\section*{Premises and notation}

Small elastic waves in a stressed crystal are governed by coefficients that contain the stress explicitly. The derivation below obtains these coefficients from the strain energy, compares them with the stress--strain coefficients, and uses the difference between two shear waves to find the stress in a silicon wafer coated with films.

The premises are as follows.

\begin{enumerate}
\item The crystal is homogeneous and carries a uniform, static Cauchy stress $s_{ij}=s_{ji}$. Tension is positive.
\item Positions $x_i$ and the density $\rho$ refer to this stressed state. A wave adds a small displacement $u_i(x,t)$.
\item The crystal is elastic: its energy depends on the deformation through the Lagrangian strain. The wave motion is adiabatic, so the energy is taken at constant entropy.
\item The waves are plane waves in an unbounded medium.
\end{enumerate}

Repeated indices $i,j,k,l$ are summed over the three Cartesian axes. The letters $x,y,z$ and $n,m$ used as indices are labels and are not summed. A comma denotes a derivative, $u_{i,j}=\partial u_i/\partial x_j$. The Lagrangian strain measured from the stressed state is
\begin{equation}
\eta_{ij}=\tfrac12\left(u_{i,j}+u_{j,i}+u_{k,i}u_{k,j}\right).
\end{equation}
The last term is of second order in the displacement. It must be kept, because the stress multiplies it in the energy.

\section*{Step 1: the energy to second order}

Let $W$ be the energy per unit volume of the stressed state. Its Taylor series in the strain is
\begin{equation}
W=W_0+s_{ij}\eta_{ij}+\tfrac12 C_{ijkl}\,\eta_{ij}\eta_{kl}+\dots
\end{equation}
The first derivative at zero strain is the stress $s_{ij}$, and the second derivative defines $C_{ijkl}$. Since $\eta_{ij}$ is symmetric and the order of differentiation is immaterial,
\begin{equation}
C_{ijkl}=C_{jikl}=C_{ijlk}=C_{klij}.
\end{equation}

Now insert the strain and collect the terms of second order in $u_{i,j}$. The stress term supplies $\tfrac12 s_{jl}u_{k,j}u_{k,l}$. In the quadratic term the linear part of the strain suffices, and the symmetry of $C_{ijkl}$ allows $u_{i,j}$ to replace its symmetric part. The sum is
\begin{equation}
W_2=\tfrac12 A_{ijkl}\,u_{i,j}u_{k,l},\qquad
A_{ijkl}=C_{ijkl}+\delta_{ik}s_{jl}.
\end{equation}
These $A_{ijkl}$ are the wave-propagation coefficients. They satisfy $A_{ijkl}=A_{klij}$, but exchanging $i$ with $j$ generally changes them, because the stress term is not symmetric in that pair.

\section*{Step 2: the equation of motion}

The Lagrangian density is $\tfrac12\rho\,\dot u_i\dot u_i-W$. Its Euler--Lagrange equation reads
\begin{equation}
\rho\,\ddot u_i=\frac{\partial}{\partial x_j}\frac{\partial W}{\partial u_{i,j}}
=\frac{\partial}{\partial x_j}\left(s_{ij}+A_{ijkl}u_{k,l}\right)
=A_{ijkl}\,u_{k,jl},
\end{equation}
to first order in the displacement. The constant $s_{ij}$ drops out because the stress is uniform.

Take a plane wave with unit propagation vector $n$, amplitude $U$, wave number $q$ and phase speed $v$:
\begin{equation}
u_i=U_i\cos\left[q\,(n_jx_j-vt)\right].
\end{equation}
Two time derivatives give the factor $-q^2v^2$, and two space derivatives give $-q^2n_jn_l$. Hence
\begin{equation}
\rho v^2U_i=\Gamma^A_{ik}U_k,\qquad
\Gamma^A_{ik}=A_{ijkl}n_jn_l=C_{ijkl}n_jn_l+s_{nn}\delta_{ik},
\end{equation}
where $s_{nn}=s_{jl}n_jn_l$ is the normal stress along the propagation direction. For given $C_{ijkl}$, the explicit stress term shifts all three values of $\rho v^2$ by the same amount $s_{nn}$ and leaves the polarizations unchanged.

\section*{Step 3: the stress--strain coefficients}

A different set of coefficients describes how the Cauchy stress responds to a further strain. Let $F_{ij}=\delta_{ij}+u_{i,j}$ be the deformation gradient from the stressed state. The Cauchy stress after the deformation is
\begin{equation}
\sigma_{ij}=\frac{1}{\det F}\,F_{ik}\,\frac{\partial W}{\partial\eta_{kl}}\,F_{jl},\qquad
\frac{\partial W}{\partial\eta_{kl}}=s_{kl}+C_{klpq}\eta_{pq}+\dots,
\end{equation}
with $p$ and $q$ here also summed as indices. To first order $\det F=1+u_{k,k}$, so
\begin{equation}
\sigma_{ij}=s_{ij}+C_{ijkl}u_{k,l}-s_{ij}u_{k,k}+u_{i,k}s_{kj}+u_{j,k}s_{ik}.
\end{equation}

Split the displacement gradient into a strain and a rotation, $u_{i,j}=\varepsilon_{ij}+\omega_{ij}$, where $\varepsilon_{ij}$ is symmetric and $\omega_{ij}$ antisymmetric. For a deformation without rotation, $\sigma_{ij}=s_{ij}+B_{ijkl}\varepsilon_{kl}$. Making the coefficients symmetric in $k$ and $l$ gives
\begin{equation}
B_{ijkl}=C_{ijkl}+\tfrac12\left(\delta_{ik}s_{jl}+\delta_{il}s_{jk}+\delta_{jk}s_{il}+\delta_{jl}s_{ik}-2\delta_{kl}s_{ij}\right).
\end{equation}

\section*{Step 4: when B gives the right waves}

Suppose $B_{ijkl}$ is put in the place of $A_{ijkl}$. Write $t_i=s_{ij}n_j$ for the traction on a plane normal to $n$. Contracting the five stress terms with $n_jn_l$, in the order in which they stand, gives
\begin{equation}
\tfrac12\left(s_{nn}\delta_{ik}+n_it_k+t_in_k+s_{ik}-2t_in_k\right).
\end{equation}
Subtracting the term $s_{nn}\delta_{ik}$ of $\Gamma^A_{ik}$ leaves the discrepancy
\begin{equation}
D_{ik}=B_{ijkl}n_jn_l-\Gamma^A_{ik}
=\tfrac12\left(s_{ik}-s_{nn}\delta_{ik}+n_it_k-t_in_k\right).
\end{equation}

If the stress is hydrostatic, $s_{ij}=-p\,\delta_{ij}$, then $s_{nn}=-p$ and $t_i=-p\,n_i$. The first two terms cancel, and so do the last two. Thus $D_{ik}=0$ for every direction $n$.

Conversely, let $D_{ik}=0$ for one direction $n$. Its symmetric part must then vanish, which requires $s_{ik}=s_{nn}\delta_{ik}$. This is a hydrostatic stress. Therefore the two Christoffel matrices agree if and only if the stress is hydrostatic, and agreement in a single direction is enough to establish this.

The discrepancy has a mechanical origin. A plane wave generally rotates the material as well as straining it, and the rotation turns the existing stress. The contribution omitted from $B_{ijkl}\varepsilon_{kl}$ is $\omega_{ik}s_{kj}+\omega_{jk}s_{ik}$. For the wave, the gradient $u_{i,j}$ is proportional to $U_in_j$, so the rotation is proportional to $\tfrac12(U_in_j-n_iU_j)$. Contracting the omitted stress with $n_j$ gives, with the same proportionality factor,
\begin{equation}
\tfrac12\left(s_{nn}U_i-n_it_kU_k+t_in_kU_k-s_{ik}U_k\right)=-D_{ik}U_k.
\end{equation}
Adding the rotation to the $B$ description therefore restores $\Gamma^A_{ik}$. Momentum balance written with the full Cauchy stress and the Lagrangian method of Step 2 lead to the same wave equation.

\section*{Step 5: exchanging propagation and polarization}

Let $n$ and $m$ be perpendicular unit vectors. Assume that both of the following are pure shear modes:

\begin{itemize}
\item propagation along $n$ with polarization $m$, at speed $v_{nm}$;
\item propagation along $m$ with polarization $n$, at speed $v_{mn}$.
\end{itemize}

Pure means that the stated polarization is an eigenvector of the Christoffel matrix for the stated propagation direction. Projecting each eigenvalue equation on its polarization gives
\begin{align}
\rho v_{nm}^2&=C_{ijkl}\,m_in_jm_kn_l+s_{nn},\\
\rho v_{mn}^2&=C_{ijkl}\,n_im_jn_km_l+s_{mm}.
\end{align}
Exchanging $i$ with $j$ and $k$ with $l$ turns the second elastic term into the first, and $C_{ijkl}$ is symmetric under both exchanges. The elastic terms are therefore equal. Subtraction yields
\begin{equation}
\rho\left(v_{nm}^2-v_{mn}^2\right)=s_{nn}-s_{mm}.
\end{equation}

No elastic constant remains. The derivation used the index symmetry of $C_{ijkl}$ and no particular crystal class. The relation thus also holds for a textured polycrystal that is described as a homogeneous elastic medium, provided the two modes are pure.

The coefficients $B_{ijkl}$ miss this difference. Since $m$ is perpendicular to $n$, the projection of the discrepancy is $m_iD_{ik}m_k=\tfrac12(s_{mm}-s_{nn})$. The projected $B$ matrix for the first wave is then
\begin{equation}
m_i\left(B_{ijkl}n_jn_l\right)m_k=C_{ijkl}\,m_in_jm_kn_l+\tfrac12\left(s_{nn}+s_{mm}\right).
\end{equation}
This expression is unchanged when $n$ and $m$ are exchanged, so the stress difference has disappeared from it.

\section*{Step 6: where the third-order constants went}

The coefficients $C_{ijkl}$ belong to the stressed state and differ from the constants of the unstressed crystal. To see the difference, let $F^0$ be the uniform deformation gradient from the unstressed to the stressed state, with determinant $J$, and let $\Phi(E)$ be the energy per unit unstressed volume. Here $E$ is the Lagrangian strain measured from the unstressed state. Composing the two deformations gives
\begin{equation}
E=E^0+(F^0)^{T}\eta\,F^0,\qquad W=\Phi(E)/J.
\end{equation}
Two derivatives with respect to $\eta$ turn into two derivatives of $\Phi$ at the strain $E^0$. The third-order constants, which are third derivatives of $\Phi$, make these second derivatives depend on $E^0$.

Consider a cubic crystal of class $m\bar{3}m$, such as silicon, stretched along its cube axes by the factors $\lambda,\lambda,\nu$, so that $J=\lambda^2\nu$. Add a shear in the $xz$ plane, with $\eta_5=2E_{xz}$. To third order in strain the energy has the form
\begin{equation}
\Phi=\Phi_{\rm n}(E_{xx},E_{yy},E_{zz})+\tfrac12\eta_5^2\left[c_{44}+c_{144}E_{yy}+c_{155}(E_{xx}+E_{zz})\right],
\end{equation}
where $\Phi_{\rm n}$ contains the normal strains alone. The lower-case constants belong to the unstressed crystal. The transformation multiplies the second derivative with respect to $\eta_5$ by $\lambda^2\nu^2/J=\nu$, so
\begin{equation}
C_{xzxz}=\nu\left[c_{44}+(c_{144}+c_{155})\,\tfrac12(\lambda^2-1)+c_{155}\,\tfrac12(\nu^2-1)\right].
\end{equation}
Third-order constants thus enter each speed separately. The same $C_{xzxz}$ stands in both speeds of the exchanged pair, and it cancels in the difference of their squares.

\section*{Step 7: the coated wafer}

Take a (001) silicon wafer with $z$ along its normal and $x,y$ along the in-plane cube axes. Identical films, each of thickness $h_f$ and equal biaxial stress $\sigma_f$, cover both faces. The symmetry of the stack keeps the wafer flat. Away from the edges, and with no external load, the wafer of thickness $h$ is uniformly stressed:
\begin{equation}
s_{xx}=s_{yy}=s,\qquad s_{zz}=0,\qquad s_{xy}=s_{yz}=s_{xz}=0.
\end{equation}
The in-plane forces on a cut through the whole stack add up to zero. Per unit width this means $sh+2\sigma_fh_f=0$, or
\begin{equation}
s=-\frac{2\sigma_fh_f}{h}.
\end{equation}
Tensile films compress the wafer.

The two shear modes required in Step 5 are pure here. The stressed crystal retains mirror symmetry under reversal of each of the axes $x$, $y$ and $z$. A component of $C_{ijkl}$ in which one axis label occurs an odd number of times changes sign under such a reversal, and must therefore vanish. For propagation along a cube axis this removes every off-diagonal element of the Christoffel matrix, so the cube axes are polarization directions.

Let $v_{zx}$ be the speed of the wave that travels through the thickness with in-plane polarization $x$. Let $v_{xz}$ be the speed of the wave that travels in the plane along $x$ with polarization $z$. The exchange relation becomes
\begin{equation}
\rho\left(v_{zx}^2-v_{xz}^2\right)=s_{zz}-s_{xx}=-s=\frac{2\sigma_fh_f}{h}.
\end{equation}

To express this as a fractional difference of speeds, divide by $\rho v_{zx}^2$, which equals $C_{xzxz}$ because $s_{zz}=0$:
\begin{equation}
\frac{v_{xz}}{v_{zx}}=\sqrt{1+\frac{s}{C_{xzxz}}}.
\end{equation}
The strains of the wafer vanish linearly with $s$, so Step 6 gives $C_{xzxz}=c_{44}+O(s)$. Expanding the square root to first order in $s$, one finds
\begin{equation}
\frac{v_{zx}-v_{xz}}{v_{zx}}=-\frac{s}{2c_{44}}=\frac{\sigma_fh_f}{c_{44}h}.
\end{equation}
The third-order constants first appear here at order $s^2$. Neither the density nor a reference measurement on an uncoated wafer is needed at first order.

\section*{Numerical illustration}

Consider a wafer of thickness 200 $\mu$m with a film of thickness 1 $\mu$m on each face. The film stress is an assumed tension of 1 GPa. The compiled shear constant of silicon is $c_{44}=$ 79.51 GPa (Oses 2018).

Force balance gives a wafer stress of −10.0 MPa. The exchange relation then gives
\begin{equation}
\rho\left(v_{zx}^2-v_{xz}^2\right)=-s,
\end{equation}
with the value 10.0 MPa, and the first-order formula gives a fractional speed difference of 62.9 parts per million. For this model stack the wave through the thickness is the faster one. The $B$ coefficients would assign equal speeds to the two waves for every value of $s$.

The plot below shows the first-order fractional speed difference against the film stress for wafers of thickness 200 $\mu$m, 400 $\mu$m and 800 $\mu$m, with the film thickness held at 1 $\mu$m on each face and $c_{44}$ at 79.51 GPa. Tensile films make the wave through the thickness the faster one, compressive films make it the slower one, and doubling the wafer thickness halves the difference. The horizontal line at zero is the prediction of the $B$ coefficients, which meets the others only where the film stress vanishes.

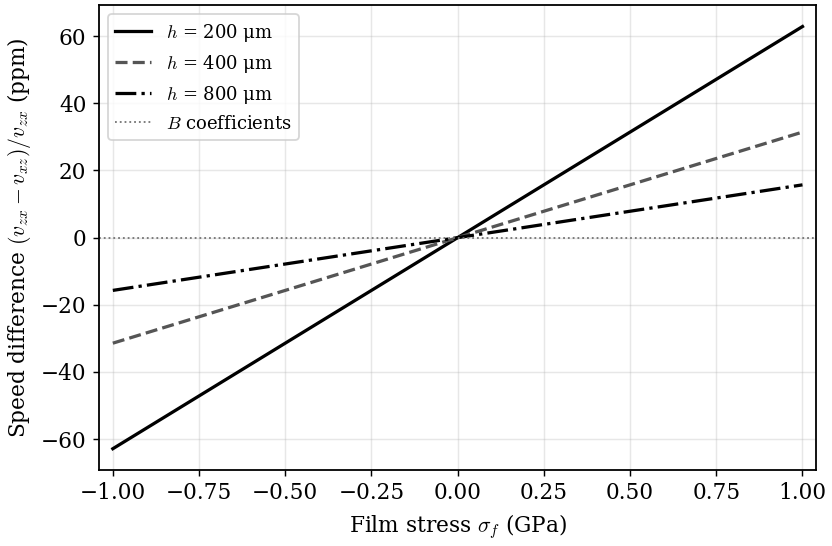

